# The energy window of admittance methods, with margin comments

**The line under comment.** An interface trap at depth $\varepsilon=E_c-E$ below the conduction band edge is observable between the angular frequencies $\omega_1<\omega_2$ at temperature $T$ if

$$kT\ln\frac{\lambda\,\nu(T)}{\omega_2}\;\le\;\varepsilon\;\le\;kT\ln\frac{\lambda\,\nu(T)}{\omega_1},\qquad \nu=\sigma v N_c. \tag{1}$$

Here $\sigma$ is the capture cross-section for electrons, $v$ their mean thermal speed, $N_c$ the effective density of states of the conduction band, and $\lambda$ a pure number derived below. The window is $kT\ln(\omega_2/\omega_1)$ wide.

## Comment 1, at "interface trap": the premises

The structure is a gate, an insulator and an n-type semiconductor. These premises hold throughout.

- Traps sit at the interface and exchange electrons with the conduction band alone. There is no tunnelling into the insulator and no exchange with the valence band.
- The conduction band is parabolic and isotropic with effective mass $m^*$. Its electrons obey Boltzmann statistics.
- Each trap holds zero or one electron, with degeneracy factor one. Both $\sigma$ and $\varepsilon$ are independent of temperature, and $\sigma$ is the same for all traps.
- The surface potential is uniform over the gate area. Free electrons at the interface stay in equilibrium with the bulk during the alternating signal, and series resistance is zero.
- The signal is small: its amplitude $u$ at the interface satisfies $qu\ll kT$, with $q>0$ the elementary charge. Time dependence is $e^{j\omega t}$.

"Observable" is a convention here: a frequency sweep at fixed bias shows the maximum of the trap loss $G_p/\omega$ between $\omega_1$ and $\omega_2$. The energy assigned to this maximum is the Fermi level at the interface. Comment 6 tests that assignment.

## Comment 2, at "$\nu=\sigma vN_c$": where the emission rate comes from

Let $f$ be the occupancy of a trap and $n$ the electron density at the interface. A cross-section $\sigma$ swept at mean speed $v$ captures at the rate $\sigma v n$ if the trap is empty. With emission rate $e$ from a filled trap,

$$\frac{df}{dt}=\sigma v n(1-f)-e f. \tag{2}$$

In equilibrium the right side vanishes. The occupancy is then $f_0=1/[1+e^{(E-E_F)/kT}]$, so that $(1-f_0)/f_0=e^{(E-E_F)/kT}$. The density is $n_0=N_c e^{-(E_c-E_F)/kT}$. Hence

$$e=\sigma v n_0\,\frac{1-f_0}{f_0}=\sigma vN_c\,e^{-(E_c-E)/kT}=\nu\,e^{-\varepsilon/kT}.$$

The Fermi level has cancelled. The emission rate depends on the trap and on temperature, but not on bias.

## Comment 3, at "$\nu(T)$": the prefactor moves with temperature

The parabolic band has the density of states $4\pi(2m^*)^{3/2}\sqrt{E'}/h^3$ at energy $E'$ above its edge. Weighting with $e^{-E'/kT}$ and integrating gives

$$N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

The Maxwell distribution gives the mean speed $v=\sqrt{8kT/(\pi m^*)}$. The powers of $T$ are $3/2$ and $1/2$, and the product is

$$\nu(T)=a\,(kT)^2,\qquad a=\frac{16\pi\sigma m^*}{h^3}. \tag{3}$$

So $\nu$ is proportional to $T^2$. A value of $\nu$ taken at one temperature cannot be carried unchanged to another. Comment 8 shows what this does to the temperature needed for a given depth.

## Comment 4, at "admittance": from the rate equation to the loss of one level

Let the surface potential $\psi$ rise by $u\,e^{j\omega t}$. The band edge at the interface falls by $qu\,e^{j\omega t}$ relative to the bulk Fermi level, so the amplitude of the electron density is $\delta n=n_0\,qu/kT$. The trap level moves with the band edge. Its depth $\varepsilon$, and with it $e$, stays fixed. Linearising equation (2) gives

$$j\omega\,\delta f=\sigma v\,\delta n\,(1-f_0)-(\sigma v n_0+e)\,\delta f.$$

The equilibrium condition turns the last bracket into $\sigma v n_0+e=\sigma v n_0/f_0$. With the capture time $\tau=1/(\sigma v n_0)$,

$$\delta f=\frac{qu}{kT}\,\frac{f_0(1-f_0)}{1+j\omega f_0\tau}.$$

The sign of the trap current follows from charge balance. The current per area arriving through the insulator equals minus the time derivative of the semiconductor and trap charge. For $N$ traps per area the varying part of the trap charge is $-qN\,\delta f$. The trap branch therefore takes the current $+j\omega qN\,\delta f$, and its admittance per area is

$$Y_1=\frac{j\omega q^2N}{kT}\,\frac{f_0(1-f_0)}{1+j\omega f_0\tau}. \tag{4}$$

The real part of $Y_1/\omega$ is proportional to $\omega f_0\tau/[1+(\omega f_0\tau)^2]$. At fixed bias it peaks at $\omega=1/(f_0\tau)$. If the Fermi level coincides with the trap level, then $f_0=1/2$ and the peak lies at $\omega=2/\tau$. It does not lie at $1/\tau$, because capture and emission both drive the occupancy back to equilibrium, and their equal rates add.

## Comment 5, at "$\lambda$": a continuum of levels

Let the traps have a density $D$ per area and energy that is constant over the energies contributing to the loss. Replace $N$ by $D\,dE$ in equation (4) and integrate. The Fermi function obeys $df_0=-f_0(1-f_0)\,dE/kT$. The integral over energy thus becomes an integral over occupancy from 0 to 1:

$$Y=j\omega q^2D\int_0^1\frac{df_0}{1+j\omega\tau f_0}=\frac{q^2D}{\tau}\ln(1+j\omega\tau).$$

The real part of the logarithm is $\tfrac12\ln(1+\omega^2\tau^2)$. With $x=\omega\tau$,

$$\frac{G_p}{\omega}=q^2D\,\frac{\ln(1+x^2)}{2x}. \tag{5}$$

Bias fixes $\tau$, and the frequency sweep varies $x$. Setting the derivative with respect to $x$ to zero gives

$$\frac{2x^2}{1+x^2}=\ln(1+x^2). \tag{6}$$

There is one positive solution. To see this, put $y=x^2$ and let $g(y)=2y/(1+y)-\ln(1+y)$. Then $g(0)=0$ and $g'(y)=(1-y)/(1+y)^2$. The function rises from zero until $y=1$, then falls without bound, and so crosses zero once. The derivative of $G_p/\omega$ has the sign of $g$, so the crossing is a maximum.

For a closed form, put $z=1+x^2$. Equation (6) becomes $\ln z=2-2/z$. With $s=-2/z$ this reads $s\,e^{s}=-2e^{-2}$. The solution $s=-2$ belongs to $x=0$. The other solution lies on the principal branch $W_0$ of the Lambert function, defined by $W e^{W}=$ argument. Therefore

$$\lambda=\sqrt{-1-\frac{2}{W_0(-2e^{-2})}}, \tag{7}$$

with the value $\lambda=$ 1.980. The single level crossed by the Fermi level has 2 in its place. Setting $\omega\tau=1$ instead would put every depth too shallow by $kT\ln\lambda$, which is 0.683 $kT$.

Equation (6) also gives the height of the maximum, $q^2D\,\lambda/(1+\lambda^2)$, or 0.402 $q^2D$. This height contains neither $\omega$ nor $T$. A constant $D$ gives equal maxima at both edges of the window.

## Comment 6, at "an interface trap at depth $\varepsilon$": whose loss is it?

The maximum gathers loss from many levels, so its assignment to one energy needs a check. At the maximum, levels with occupancies between $f_0$ and $f_0+df_0$ contribute in proportion to $\lambda f_0\,df_0/(1+\lambda^2f_0^2)$. The loss accumulated from occupancy 0 up to $f_0$ is proportional to $\ln(1+\lambda^2f_0^2)$. Half the total is reached at

$$f_m=\frac{\sqrt{\sqrt{1+\lambda^2}-1}}{\lambda},$$

which is 0.557. A level with this occupancy lies below the Fermi level by $kT\ln[f_m/(1-f_m)]$, or 0.231 $kT$. The median energy of the loss therefore lies less than $kT/4$ from the assigned energy.

This offset in units of $kT$ is the same at every frequency. Assigning the median energy in place of the Fermi level would move both edges in (1) together and leave the width unchanged.

## Comment 7, at "between $\omega_1$ and $\omega_2$": from frequency to depth

At the maximum, $\omega\tau=\lambda$. Let $\varepsilon_F=E_c-E_F$ at the interface. Then $1/\tau=\sigma vn_0=\nu e^{-\varepsilon_F/kT}$, and the peak frequency is

$$\omega_p=\lambda\,\nu(T)\,e^{-\varepsilon_F/kT}.$$

Taking the logarithm and assigning $\varepsilon=\varepsilon_F$ gives

$$\varepsilon=kT\ln\frac{\lambda\,\nu(T)}{\omega_p}. \tag{8}$$

Because $\omega_p$ falls steadily as $\varepsilon_F$ grows, the interval from $\omega_1$ to $\omega_2$ maps onto one interval of depth. The low frequency sets the deep edge $\varepsilon_1$ and the high frequency the shallow edge $\varepsilon_2$. This is (1). Subtraction gives

$$\varepsilon_1-\varepsilon_2=kT\ln\frac{\omega_2}{\omega_1}.$$

The cross-section, the mass and $\lambda$ have cancelled from the width. They remain in the position: if the true $\sigma$ is $r$ times the value used, both edges move deeper by $kT\ln r$.

The quantity $G_p$ belongs to the semiconductor side, whereas the terminals see the insulator capacitance $C_{ox}$ in series. Let the measured admittance per area be $G_m+j\omega C_m$. Removing the series capacitor leaves

$$Y_p=\left[\frac{1}{G_m+j\omega C_m}-\frac{1}{j\omega C_{ox}}\right]^{-1}=\frac{j\omega C_{ox}(G_m+j\omega C_m)}{-G_m+j\omega(C_{ox}-C_m)}.$$

Multiply numerator and denominator by the complex conjugate of the denominator. In the real part of the new numerator the terms with $C_m$ cancel, and

$$\frac{G_p}{\omega}=\frac{\omega C_{ox}^2G_m}{G_m^2+\omega^2(C_{ox}-C_m)^2}.$$

The depletion capacitance lies in parallel with the traps. It adds to the imaginary part of $Y_p$ and leaves $G_p$ untouched. The maximum in (8) is that of $G_p/\omega$, obtained after this step.

## Comment 8, at "at temperature $T$": which temperatures reach a given depth?

Solving (8) for temperature as $T=\varepsilon/[k\ln(\lambda\nu/\omega)]$ leaves $T$ on both sides, because $\nu$ contains $T^2$. First, the solution must be shown to be unique. By (3), the edge belonging to $\omega$ has the slope

$$\frac{d}{dT}\left[kT\ln\frac{\lambda a(kT)^2}{\omega}\right]=k\left[\ln\frac{\lambda\nu(T)}{\omega}+2\right].$$

Wherever the edge lies at positive depth, the logarithm is positive and so is the slope. The edge starts from zero depth at the temperature where $\lambda\nu=\omega$, and from there it deepens without bound. It passes each positive depth once.

Now put $X=\varepsilon/kT$ in (8). Exponentiating gives $e^X=\lambda a\varepsilon^2/(\omega X^2)$, or

$$X^2e^X=\frac{\lambda a\varepsilon^2}{\omega}.$$

The positive square root, divided by 2, is

$$\frac X2\,e^{X/2}=\frac{\varepsilon}{2}\sqrt{\frac{\lambda a}{\omega}}.$$

This is the defining equation of $W_0$ for the unknown $X/2$. Hence

$$T(\varepsilon,\omega)=\frac{\varepsilon}{2k\,W_0\!\left(\dfrac{\varepsilon}{2}\sqrt{\dfrac{\lambda a}{\omega}}\right)}. \tag{9}$$

A trap at depth $\varepsilon$ lies inside the window for

$$T(\varepsilon,\omega_1)\le T\le T(\varepsilon,\omega_2). \tag{10}$$

Below the lower limit the deep edge has not yet reached the trap: its response is slower than $\omega_1$. Above the upper limit the shallow edge has passed it: its response is faster than $\omega_2$.

Two consequences follow.

- **Deep states need heat.** In a wide-gap semiconductor with gap $E_g$, reaching midgap from the conduction band requires at least $T(E_g/2,\omega_1)$. Since $W_0$ grows with its argument, doubling the depth raises this temperature by less than a factor of 2.
- **Shallow states need cold.** For small $\varepsilon$ the upper limit in (10) is the one that excludes a warm sample. Cooling moves both edges towards the band. It also narrows the window in proportion to $T$.

## Comment 9, at the whole line: InGaAs at 77 K

Take a model n-type semiconductor standing for InGaAs, with an assumed effective mass of 0.04 free-electron masses and an assumed cross-section of 10⁻¹⁵ cm². The angular frequencies run from $\omega_1=$ 10⁴ s⁻¹ to $\omega_2=$ 10⁷ s⁻¹. The question is whether a trap at an assumed depth of 60 meV can be observed at 77 K, and whether it can be observed at 300 K.

Equation (3) gives $\nu=$ 7.12 × 10⁸ s⁻¹ at 77 K and 1.08 × 10¹⁰ s⁻¹ at 300 K. Equation (8) then gives the edges.

| Temperature (K) | Shallow edge (meV) | Deep edge (meV) | Width (meV) |
|---|---|---|---|
| 77 | 32.8 | 78.7 | 45.8 |
| 300 | 198 | 377 | 179 |

The trap lies inside the cold window. In the warm sample it is shallower than the shallow edge, and its loss maximum lies above $\omega_2$.

Equation (9) gives the full temperature range for this trap: from 61.1 K to 119 K. If $\nu$ were frozen at its value for 300 K, the lower limit would come out as 47.8 K. That is too low, because the frozen $\nu$ is larger than the one at the limit itself, and a larger logarithm in the denominator lowers the temperature.

At 77 K the trap depth of 60 meV lies between the two edges of the window, whereas at 300 K it is shallower than both. The curves show the edges from equation (8) against temperature, with $\nu$ following $T^2$ and with fixed $\omega_1=$ 10⁴ s⁻¹, $\omega_2=$ 10⁷ s⁻¹, an effective mass of 0.04 free-electron masses and a cross-section of 10⁻¹⁵ cm². The horizontal line at the trap depth meets the deep edge at 61.1 K and the shallow edge at 119 K, the two limits in (10).

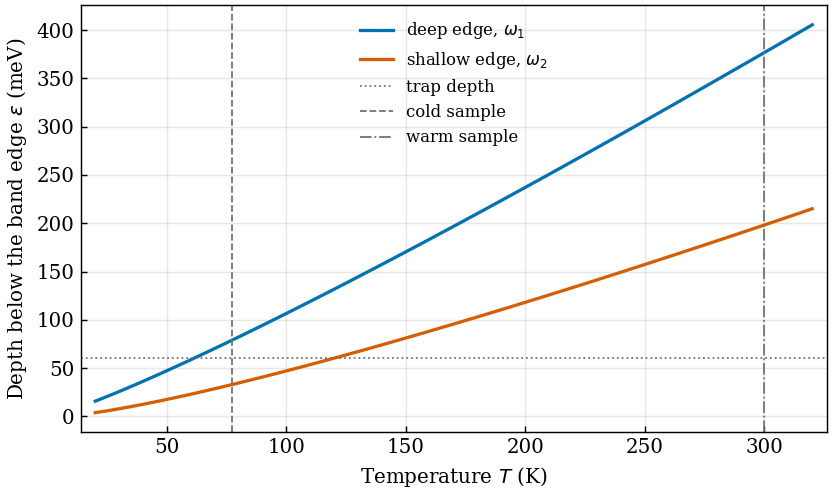

The Boltzmann premise can be checked at the shallow edge, where the Fermi level is nearest the band. With Fermi statistics, $n_0/N_c$ is the normalised Fermi integral of order $1/2$ at $-\varepsilon_2/kT$. It differs from the exponential used here by 0.25 per cent at 77 K.

The two windows in the table do not touch. Traps between 78.7 and 198 meV appear in neither. To continue from the cold window without gap or overlap, the next temperature must place its shallow edge at the present deep edge. Equation (9), with $\varepsilon=\varepsilon_1$ and $\omega=\omega_2$, gives 146 K for it.

For this model, then, cooling to 77 K brings the 60 meV state into the window, and the window there is 45.8 meV wide.